Problem. The double cover SL(2,C) → SO⁺(1,3) assumes det A = 1. (a) Locate this assumption in the derivation. (b) Drop it and find the first correction. (c) Evaluate the correction for the linearised boost matrix of an electron of kinetic energy T = 100 keV.

Conventions. The metric is (+,−,−,−), transformations are active, and repeated indices are summed. σ₀ is the unit matrix and σ₁, σ₂, σ₃ are the Pauli matrices, so tr(σ_μ σ_ν) = 2δ_μν. A real four-vector x corresponds to the Hermitian matrix X = x^μ σ_μ, with det X = x·x.

(a) Where the assumption enters

For any invertible complex 2×2 matrix A, X′ = AXA† is Hermitian and linear in X. Hence x′ = Λ(A)x, with

Λ(A)^μ_ν = ½ tr(σ_μ A σ_ν A†).  (1)

Composition gives Λ(A₁A₂) = Λ(A₁)Λ(A₂), whatever the determinants. The assumption enters twice.

First, the image. Taking determinants,

x′·x′ = |det A|² x·x,

so det A = 1 preserves the interval. In the unique polar decomposition A = HU, with H positive definite and U unitary, it forces det H = det U = 1. Thus H = exp(η n·σ/2) and U = exp(−iθ k·σ/2), with unit vectors n and k. These give a boost of rapidity η along n and a rotation by θ about k. Such products make up SO⁺(1,3), which is therefore the image.

Second, the kernel. Suppose AXA† = X for all X. Choosing X = σ₀ shows that A is unitary. It then commutes with every σ_μ, so A = exp(iφ)σ₀. The condition det A = 1 leaves A = ±σ₀.

(b) Dropping the assumption

Let det A = D ≠ 0 and write A = √D Â, where Â lies in SL(2,C) and is fixed up to sign. Equation (1) gives

Λ(A) = |D| Λ(Â).  (2)

The Lorentz transformation is multiplied by a dilation. The kernel grows to the circle of phases exp(iφ)σ₀, so the map is no longer two-to-one. For D = 1 + ε with |ε| ≪ 1,

Λ(A) − Λ(Â) = (Re ε) Λ(Â) + O(|ε|²).  (3)

This is the first correction. By (2), a four-momentum of mass m is mapped to one of mass |D|m.

(c) The electron

With mc² = 511.0 keV, the boost from rest along z has cosh η = 1 + T/(mc²), so η = 0.6158 and

A = exp(ησ₃/2) = diag(1.361, 0.7350).

Linearising in η gives

B = σ₀ + ησ₃/2 = diag(1.308, 0.6921),

with D = det B = 1 − η²/4 = 0.9052. For 0 ≤ η < 2, comparing diagonal entries yields B = √D exp(η′σ₃/2), where

η′ = 2 artanh(η/2) = η + η³/12 + O(η⁵).

Here η′ = 0.6365. The rapidity error is of third order, so the leading correction is the dilation (3), with ε = −η²/4:

Λ(B) = (1 − η²/4) Λ(A) + O(η³).  (4)

The entries (Λ⁰₀, Λ³₀, Λ¹₁) are:

Λ(A): (cosh η, sinh η, 1) = (1.1957, 0.6555, 1)

Equation (4): (1.0823, 0.5934, 0.9052)

Λ(B): (1 + η²/4, η, 1 − η²/4) = (1.0948, 0.6158, 0.9052)

Applied to the electron at rest, A gives the energy E = mc² cosh η = 611.0 keV, whereas B gives mc²(1 + η²/4) = 559.4 keV. The dilation lowers the energy by η²E/4 = 57.9 keV; the rapidity error returns Dmc²(cosh η′ − cosh η) = 6.4 keV.

The kinetic energy T is varied in the figure at fixed mc² = 511.0 keV, and the curves show the energy that Λ(A), Λ(B) and equation (4) give to an electron at rest, with T = 100 keV marked. At small T the curve for B rises with only half the exact slope, and the dilation in (4) accounts for almost all of the deficit. The gap between the two lower curves is the rapidity error, which grows with T but remains the smaller effect over the range shown.

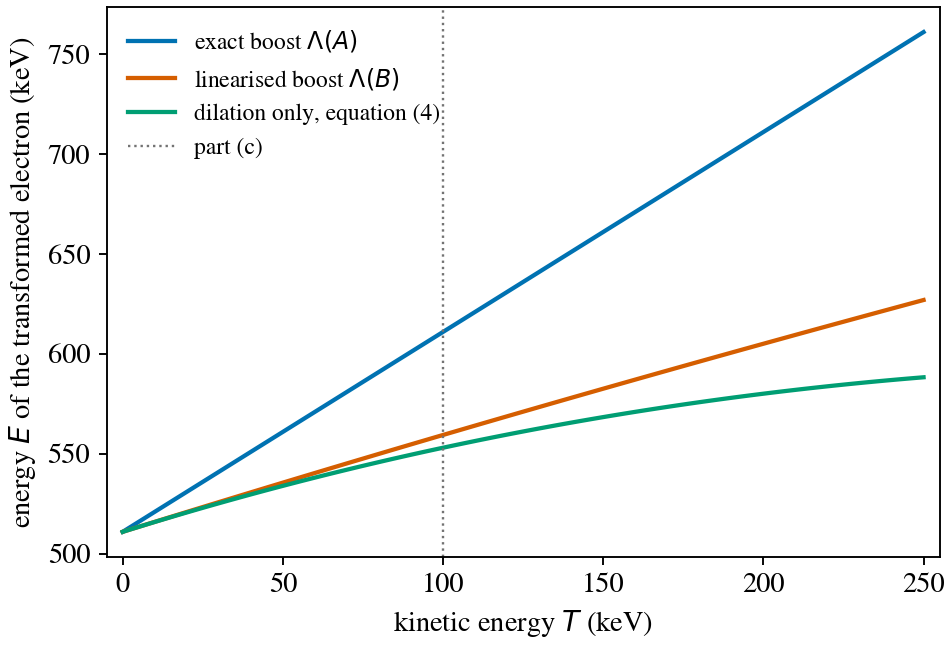

Answer. The first correction shrinks every four-vector by the fraction η²/4 = 9.48 %. The electron leaves its mass shell, with invariant rest energy Dmc² = 462.5 keV instead of 511.0 keV.